In a two-mode ring laser with dissipative backscatter at rate $\epsilon$, below the detuning $\delta$, the relative phase $\phi$ advances unevenly, at rate $f=\delta-\epsilon\sin\phi$. A small kick to $\phi$ shifts the evenly running beat phase by $\Omega/f$ times as much, where $\Omega=\sqrt{\delta^2-\epsilon^2}$ is the beat frequency. The time average of this magnification is the responsivity $R=d\Omega/d\delta$. For weak white noise and fast gain saturation, however, beat-phase diffusion grows by the average of its square.

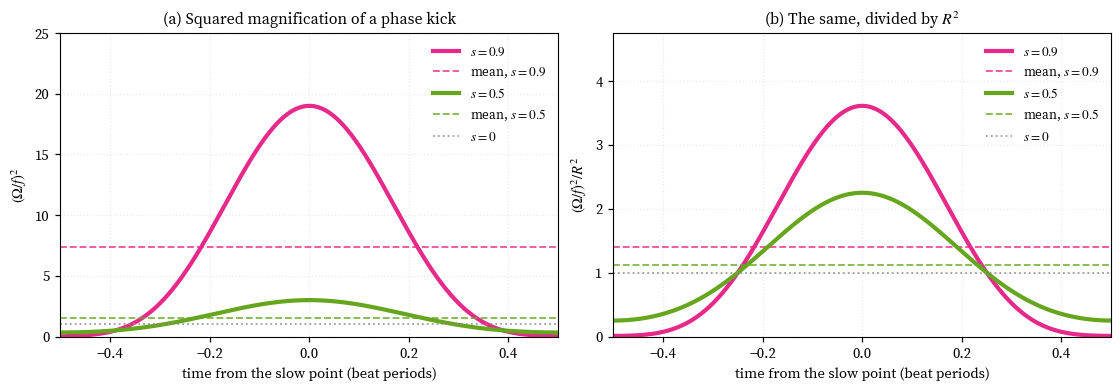

Dividing by $R^2$ in panel (b) leaves the magnification's relative swing, set by $s=\epsilon/\delta$. Follow the solid curves to where they cross: there each kick is magnified by exactly $R$. The crossings lie a quarter period from the slow point because, in time, the magnification is a pure cosine about its mean:

$$\frac{\Omega}{f}=R\,(1+s\cos 2\pi u),$$

with $u$ the horizontal coordinate. The magenta peak, near 3.6, has square root 1.9, hence a swing of 0.9 about 1. Squaring and averaging adds $0.9^2/2\approx0.4$, which is the gap between the magenta dashed line and the dotted one. The green peak fixes its own dashed line in the same way. That gap, $s^2/2$, is the fractional excess variance of a detuning inferred by long beat counting.